# Repeaters on a more resistive wire

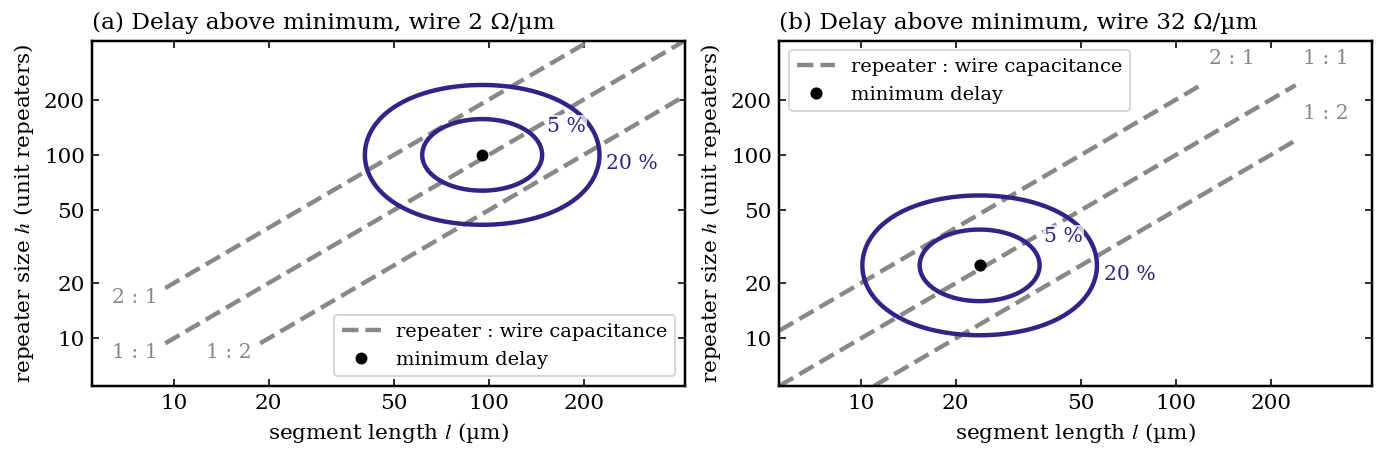

The wire in (b) has 16 times the resistance per length of the wire in (a). I expected it to need more repeaters, the amplifiers that relay a signal along a chip wire, and so more added capacitance. The black dot does move left, to shorter segments. But it also moves down, and it stays almost on the 1 : 1 line. The loops around it keep their shape.

Perhaps the repeaters shrink just as fast as they multiply. A unit repeater has 0.2 fF, input and output together, so for 1 mm of wire, with the dots read by eye:

- (a): segments of about 95 µm, size 100: $(1000/95)\times100\times0.2\approx210$ fF
- (b): segments of about 24 µm, size 25: $(1000/24)\times25\times0.2\approx210$ fF

The wire itself has 200 fF in both cases. There are four times as many repeaters, each a quarter of the size, and the added capacitance hasn't changed.

Why four, from a factor of 16? The model treats each repeater as a resistor driving a resistive, capacitive wire, and adds up the charging times. Two balances fix its optimum:

- The wire's own charging time, proportional to $rl^2$, must match the time a repeater needs to charge repeater capacitance. That time doesn't depend on size, because a larger repeater has proportionally less resistance and more capacitance. So $l\propto1/\sqrt r$.
- The driver's time to charge the wire, proportional to $l/h$, must match the wire resistance's time to charge the next input, proportional to $rlh$. So $h\propto1/\sqrt r$.

Here $r$ is wire resistance per length, $l$ segment length and $h$ repeater size. Both lengths and sizes fall by $\sqrt{16}=4$, and their ratio survives.

Then is "match the capacitances" a sufficient design rule? Take the dot from (a) and place it at the same coordinates in (b). It is still almost on the 1 : 1 line, but far outside the 20 % loop. Both $l$ and $h$ are now four times too large. In each balance, one of two equal times per unit length grows fourfold and the other falls to a quarter, so the delay becomes

$$\tfrac12\left(4+\tfrac14\right)\approx2.1$$

times the minimum. The added capacitance is right and the wire is less than half as fast as it could be. The ratio is a property of the optimum, not a recipe for finding it.

Two cautions. The dots sit slightly above 1 : 1, at 1.05, but that small excess comes from the approximate delay formula; resolving the wire in finer steps gives 0.98. And the cancellation needs a circuit with no further resistance of its own. With a rough 30 Ω for the vertical connection at each end of a segment, the optimum ratio becomes 0.83 for the wire in (a) and 0.98 for the one in (b). The dot would then no longer slide parallel to the dashed lines.